# No slip at the fibre: one assumption in the Kuwabara pressure drop

**Result examined**

$$\Delta p_0=\frac{16\mu U\alpha L}{d_f^2\,\mathrm{Ku}},\qquad \mathrm{Ku}=-\tfrac12\ln\alpha-\tfrac34+\alpha-\tfrac{\alpha^2}{4}$$

- $\mu$: gas viscosity; $U$: superficial velocity; $L$: thickness of the medium.
- $\alpha$: solid volume fraction, $0<\alpha<1$; $d_f=2a$: fibre diameter.
- Assumption to be dropped: the gas at the fibre surface has no tangential velocity.

**Premises kept**

- Steady, incompressible creeping flow across parallel, equal fibres; constant $\mu$.
- Each fibre sits in a coaxial cell of radius $b=a/\sqrt\alpha$.
- On the cell boundary: zero vorticity, and radial velocity $U\cos\theta$.
- The pressure drop balances the drag on the fibres.

## 1. Where the assumption enters

Let $x=r/a$ and take the stream function $\psi=Ua\,f(x)\sin\theta$, so that

$$u_r=U\frac{f}{x}\cos\theta,\qquad u_\theta=-Uf'\sin\theta .$$

Creeping flow gives $\nabla^4\psi=0$, hence

$$f=Ax+\frac{B}{x}+Cx\ln x+Dx^3 .$$

The pressure, up to a constant, is

$$p=\frac{\mu U}{a}\left(-\frac{2C}{x}+8Dx\right)\cos\theta .$$

Integrating pressure and viscous stress around a circle of any radius in the gas gives the drag per unit fibre length:

$$F=4\pi\mu UC .$$

The terms in $A$, $B$ and $D$ cancel. This step uses no condition on the tangential velocity at the wall.

The fibre length per unit volume is $4\alpha/(\pi d_f^2)$. Therefore

$$\Delta p=\frac{4\alpha L}{\pi d_f^2}F=\frac{16\mu U\alpha L}{d_f^2}\,C .$$

Four conditions fix the four coefficients:

1. Impermeable fibre: $f(1)=0$.
2. No slip: $f'(1)=0$.
3. Zero vorticity at $x=\alpha^{-1/2}$: $D=-\alpha C/4$.
4. Radial velocity at $x=\alpha^{-1/2}$: $f/x=1$.

The assumption is condition 2. With it, $C=1/\mathrm{Ku}$.

## 2. Dropping it

Replace condition 2 by the linear slip condition: tangential velocity equals slip length $\lambda$ times the shear rate at the wall,

$$u_\theta=\lambda\, r\frac{\partial}{\partial r}\left(\frac{u_\theta}{r}\right)\quad\text{at } r=a .$$

The term $(1/r)\,\partial u_r/\partial\theta$ of the shear rate vanishes there, since $u_r=0$ along the surface. With $s=\lambda/a=2\lambda/d_f$,

$$(1+s)f'(1)=s f''(1).$$

Insert $A=-B-D$ and $D=-\alpha C/4$:

$$B=C\,\frac{1-\alpha/2+s\alpha}{2(1+2s)} .$$

Condition 4 reads

$$1=A+\alpha B-\tfrac12C\ln\alpha+\frac{D}{\alpha},$$

which gives

$$\frac1C=-\tfrac12\ln\alpha-\tfrac14+\frac{\alpha}{4}-\frac{(1-\alpha)(1-\alpha/2+s\alpha)}{2(1+2s)} .$$

Separate the value at $s=0$:

$$\frac1C=\mathrm{Ku}+\frac{s(1-\alpha)^2}{1+2s} .$$

So, for the linear slip condition,

$$\frac{\Delta p}{\Delta p_0}=\left[1+\frac{s(1-\alpha)^2}{(1+2s)\,\mathrm{Ku}}\right]^{-1}.$$

**First correction.** Expand to first order in $s$:

$$\boxed{\frac{\Delta p}{\Delta p_0}=1-\frac{2\lambda}{d_f}\,\frac{(1-\alpha)^2}{\mathrm{Ku}}+O(s^2)}$$

**Sign.** $\mathrm{Ku}=0$ at $\alpha=1$, and

$$\frac{d\,\mathrm{Ku}}{d\alpha}=-\frac{(1-\alpha)^2}{2\alpha}<0\quad(0<\alpha<1),$$

so $\mathrm{Ku}>0$. Slip lowers the pressure drop. The relative correction contains neither $U$ nor $L$.

## 3. Size in a glass-fibre HEPA medium

For isothermal gas and fully diffuse reflection at the fibre, Maxwell's slip condition gives a slip length equal to the mean free path:

$$\lambda=\frac{\mu}{p_g}\sqrt{\frac{\pi k_BT}{2m}},$$

with $p_g$ the absolute gas pressure, taken as constant in this formula, and $m$ the mean molecular mass.

- Given: $U=$ 2 cm/s, $T=$ 295 K, $p_g=$ 101325 Pa.
- Assumed for the model air: $\mu=$ 1.8 × 10⁻⁵ Pa s, $m=$ 29 amu.
- Assumed for the model medium: $d_f=$ 1000 nm, $\alpha=$ 0.06, $L=$ 0.4 mm.

| Quantity | Value |
|---|---|
| $\lambda$ | 64.8 nm |
| $s=2\lambda/d_f$ | 0.130 |
| $\mathrm{Ku}$ | 0.716 |
| $\Delta p_0$, no slip | 193 Pa |
| First correction, relative | −16.0 % |
| First correction, absolute | −30.9 Pa |
| Full slip formula, relative change | −11.3 % |
| $\Delta p$, full slip formula | 171 Pa |

The first-order term overstates the reduction given by the full slip formula. With $q=s(1-\alpha)^2/\mathrm{Ku}$, the full reduction is $q/(1+2s+q)$, which is smaller than $q$ for every $s>0$.

The first-order result and the full slip formula nearly coincide for thick fibres and separate as the fibres become thinner, with the first-order curve falling much further. The curves show $\Delta p/\Delta p_0$ against $d_f$ at fixed $\alpha=$ 0.06 and $\lambda=$ 64.8 nm; the vertical line marks the fibre diameter of the model medium.

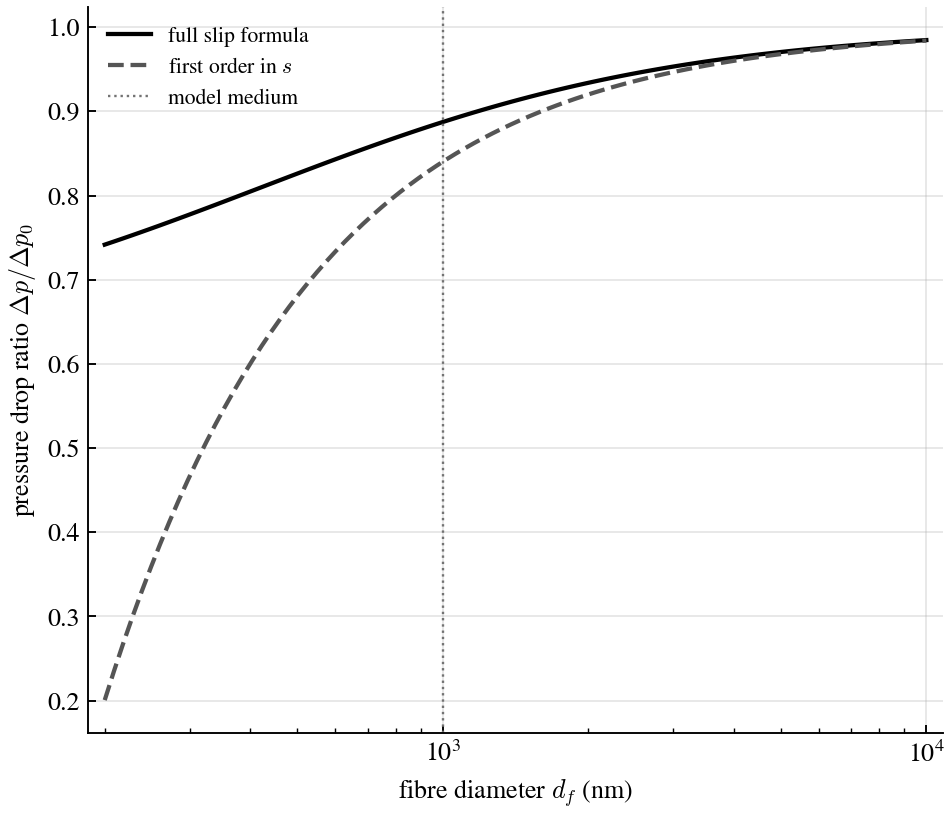

For this model medium, dropping no slip therefore changes the pressure drop by −16.0 % at first order, and by −11.3 % when the linear slip condition is solved in full.